# Fifth-order Raman response of a harmonic mode: limits and scaling

## The response

A classical mode $q$ has mass $m$, natural frequency $\omega_0$ and temperature $T$. Linear coupling to a harmonic bath supplies the friction $-2m\Gamma\dot q$. The Poisson bracket is $\{X,Y\}=\sum(\partial_qX\,\partial_pY-\partial_pX\,\partial_qY)$, summed over mode and bath. Since $q(t)$ is linear in the initial variables, for $t\ge0$

$$\{q(t'+t),q(t')\}=-C(t),\qquad C(t)=\frac{e^{-\Gamma t}\sin\omega t}{m\omega},\qquad \omega^2=\omega_0^2-\Gamma^2 .$$

Equipartition and the fluctuation–dissipation theorem, $\dot K=-k_BTC$, give

$$K(t)=\langle q(t)q(0)\rangle=\frac{k_BT}{m\omega_0^2}e^{-\Gamma t}\Big(\cos\omega t+\frac{\Gamma}{\omega}\sin\omega t\Big).$$

Take three scalar observables $A,B,D$, each of the form $A=A_1q+A_2q^2/2$, and define for delays $t_1,t_2\ge0$

$$R=\langle\{\{D(t_1+t_2),B(t_1)\},A(0)\}\rangle .$$

**Predict:** what survives if all three are linear?

Nothing: the inner bracket is then a number, so the outer one vanishes. With curvature, the inner bracket is $-C(t_2)[D_1+D_2q(t_1+t_2)][B_1+B_2q(t_1)]$. Applying the product rule and averaging with $\langle q\rangle=0$ gives

$$R=C(t_2)\Big\{B_2C(t_1)\big[A_1D_1+A_2D_2K(t_1+t_2)\big]+D_2C(t_1+t_2)\big[A_1B_1+A_2B_2K(t_1)\big]\Big\}.\tag{1}$$

The fifth-order Raman response has $A=B=D=P$, with polarisability $P=a_1q+a_2q^2/2$.

## Dimensional analysis

Each bracket divides by an action, so $R$ has the dimension of $P^3/\text{action}^2$. Define

$$R_0=\frac{a_1^2a_2}{m^2\omega_0^2},\qquad \tau=\omega_0t,\qquad g=\frac{\Gamma}{\omega_0},\qquad \epsilon=\frac{a_2^2k_BT}{a_1^2m\omega_0^2}.$$

With $c=m\omega_0C$ and $k=K/K(0)$, Eq. (1) becomes

$$\frac{R}{R_0}=c(\tau_2)\Big\{c(\tau_1)[1+\epsilon k(\tau_1+\tau_2)]+c(\tau_1+\tau_2)[1+\epsilon k(\tau_1)]\Big\}.\tag{2}$$

## Temperature

**Predict:** does $R$ depend on temperature?

It does, through $\epsilon$. The part of first order in $a_2$ is temperature independent:

$$R_{\rm lead}=a_1^2a_2\,C(t_2)[C(t_1)+C(t_1+t_2)].$$

Because $|k|\le1$, each of the two pathways changes by at most the fraction $\epsilon$. As both delays tend to zero, $k\to1$ and Eq. (2) gives $R/R_{\rm lead}\to1+\epsilon$. In this limit the term proportional to $a_2^3T$ dominates for $\epsilon\gg1$, with relative correction $1/\epsilon$. The crossover $\epsilon=1$ lies at $T^*=T/\epsilon$.

## Delay and damping

**Predict:** with what power of time does the signal start?

Each bracket contributes one power. Inserting $c=\tau-g\tau^2+O(\tau^3)$ and $k=1+O(\tau^2)$ at equal delays gives

$$R=3R_0(1+\epsilon)\,\tau^2\Big[1-\tfrac83g\tau+O(\tau^2)\Big],\qquad \tau\ll\min(1,1/g).$$

For $g\ll1$ the signal oscillates with $\omega=\omega_0(1-g^2/2+\dots)$. The two pathways of $R_{\rm lead}$ have envelopes $e^{-\Gamma(t_1+t_2)}$ and $e^{-\Gamma(t_1+2t_2)}$, so the first dominates for $t_2\gg1/\Gamma$. Oscillation ends at the crossover $g=1$, where $c=\tau e^{-\tau}$.

**Predict:** does still stronger friction shorten the signal?

It lengthens it. For $g>1$,

$$c=\frac{e^{-\lambda_-\tau}-e^{-\lambda_+\tau}}{2\sqrt{g^2-1}},\qquad \lambda_\pm=g\pm\sqrt{g^2-1}.$$

For $g\gg1$ and $\tau_1,\tau_2\gg1/g$ the fast exponential drops out:

$$R_{\rm lead}\simeq\frac{R_0}{4g^2}\big(1+g^{-2}+\dots\big)\,e^{-\lambda_-(\tau_1+\tau_2)}\big(1+e^{-\lambda_-\tau_2}\big),\qquad \lambda_-=\frac1{2g}+\frac1{8g^3}+\dots$$

The amplitude falls as $g^{-2}$ while the duration grows as $g$.

## Static disorder

Let underdamped modes share $m,\Gamma,a_1,a_2$ but differ in $\omega$. Choose the density $\omega^2N(\omega)/(\bar\omega^2+\sigma^2)$, where $N$ is a normalised Gaussian of mean $\bar\omega$ and standard deviation $\sigma$. Negative $\omega$ counts as $|\omega|$, since $C$ is even in $\omega$.

**Predict:** which pathway survives averaging when both delays are long?

The density cancels the factor $1/\omega^2$ in $R_{\rm lead}$. Each product of sines becomes a difference of cosines, and $N$ averages $\cos\omega t$ to $f(t)=e^{-\sigma^2t^2/2}\cos\bar\omega t$. Hence

$$\frac{\bar R_{\rm lead}}{R_e}=e^{-\Gamma(t_1+t_2)}[f(t_1-t_2)-f(t_1+t_2)]+e^{-\Gamma(t_1+2t_2)}[f(t_1)-f(t_1+2t_2)],$$

with $R_e=a_1^2a_2/[2m^2(\bar\omega^2+\sigma^2)]$. The term $f(t_1-t_2)$, from $C(t_1)C(t_2)$, escapes dephasing at $t_1=t_2$: this is the echo. At fixed $t_1+t_2$ its envelope has full width at half maximum $2\sqrt{2\ln2}/\sigma$ in $t_1-t_2$. On the diagonal,

$$\bar R_{\rm lead}(t,t)=R_ee^{-2\Gamma t}(1+\delta),\qquad \delta=-f(2t)+e^{-\Gamma t}[f(t)-f(3t)].$$

For $\sigma t\ll1$, disorder enters at second order, through $f\simeq(1-\sigma^2t^2/2)\cos\bar\omega t$. For $t\gg\max(1/\sigma,\Gamma/\sigma^2)$ the echo remains, with leading correction $\delta\simeq e^{-\Gamma t}f(t)$.

The envelope of $f(2t)$ falls to $1/e$ at $t=1/(\sqrt2\sigma)$, and the echo does so at $1/(2\Gamma)$. These times cross at $\sigma=\sqrt2\,\Gamma$; for larger $\sigma$ the echo outlives that dephasing.

## Two-dimensional Raman–THz sequences

Replace two polarisabilities by the dipole $\mu=\mu_1q+\mu_2q^2/2$.

**Predict:** whose curvature produces the echo?

By Eq. (1), that of the middle interaction. The temperature-independent weights are:

| Sequence $(A,B,D)$ | Echo pathway $A_1B_2D_1$ | Other pathway $A_1B_1D_2$ |
|---|---|---|
| $(P,\mu,\mu)$ | $a_1\mu_1\mu_2$ | $a_1\mu_1\mu_2$ |
| $(\mu,P,\mu)$ | $\mu_1^2a_2$ | $a_1\mu_1\mu_2$ |
| $(\mu,\mu,P)$ | $a_1\mu_1\mu_2$ | $\mu_1^2a_2$ |

Define the lengths $\ell_a=a_1/a_2$ and $\ell_\mu=\mu_1/\mu_2$, taken positive. For $(P,\mu,\mu)$, Eq. (2) and its limits carry over with $a_1^2a_2\to a_1\mu_1\mu_2$ and $\epsilon=k_BT/(m\omega_0^2\ell_a\ell_\mu)$.

Consider this sequence for a model amorphous gate oxide at 300 K. Assume $\bar\omega/2\pi$ = 3 THz, $\sigma/2\pi$ = 0.6 THz, $\Gamma$ = 1 ps⁻¹, $m$ = 20 amu, $\ell_a$ = 0.5 Å and $\ell_\mu$ = 1 Å. The model gives the following, with $g$, $\epsilon$ and $T^*$ evaluated at $\omega=\bar\omega$:

| Quantity | Value |
|---|---|
| Damping $g$ | 0.0530 |
| Thermal parameter $\epsilon$ | 0.0700 |
| Crossover $T^*$ | 4290 K |
| Disorder $\sigma/(\sqrt2\,\Gamma)$ | 2.67 |
| Dephasing time $1/(\sqrt2\sigma)$ | 0.188 ps |
| Echo decay time $1/(2\Gamma)$ | 0.500 ps |
| Echo width in $t_1-t_2$ | 0.625 ps |

The model is underdamped, below its thermal crossover and above its disorder crossover. At $t_1=t_2$ = 0.8 ps the echo is 0.202 times $R_e$ and $\delta$ = −0.0038, so the other terms of $\bar R_{\rm lead}$ amount to less than one percent of it. Switching to $(\mu,P,\mu)$ multiplies the echo by $\ell_\mu/\ell_a$ = 2.0, the relative curvature of the polarisability divided by that of the dipole.

The common delay $t=t_1=t_2$ is varied in the plot of $\bar R_{\rm lead}(t,t)$ for the oxide model, at fixed $\bar\omega/2\pi$ = 3 THz and $\Gamma$ = 1 ps⁻¹, with each signal divided by its own $R_e$. Without disorder the signal keeps oscillating about $e^{-2\Gamma t}$ and returns to zero every half period. With $\sigma/2\pi$ = 0.6 THz the oscillation dies out within a few dephasing times of 0.188 ps and leaves the echo, which decays on the longer scale of 0.500 ps.

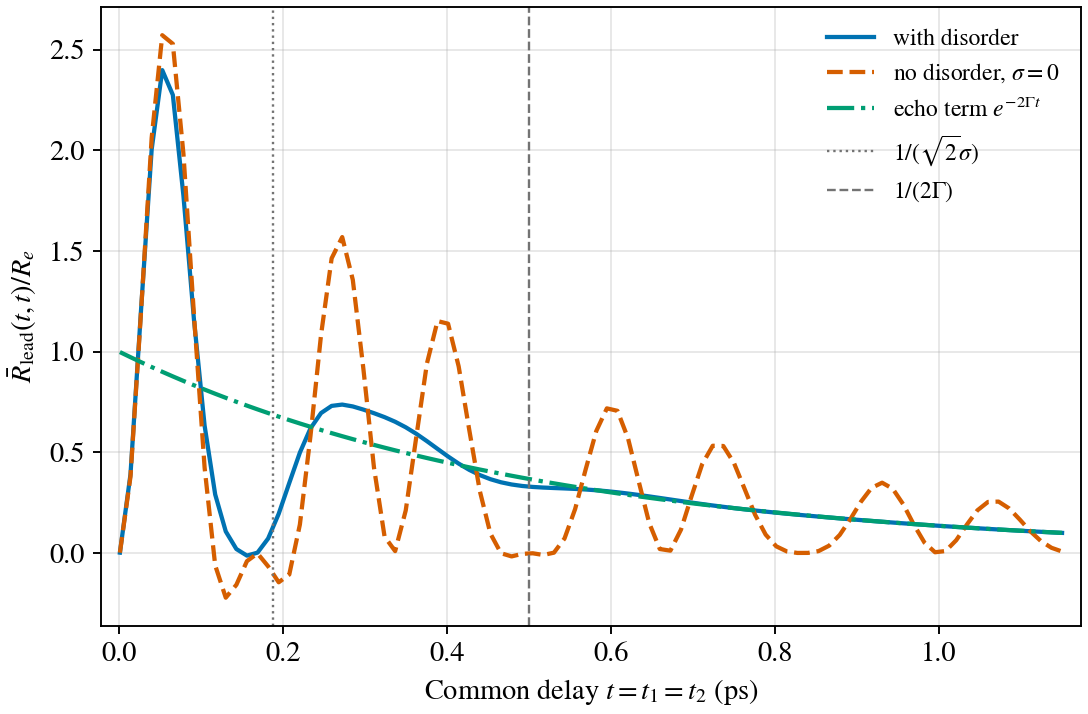

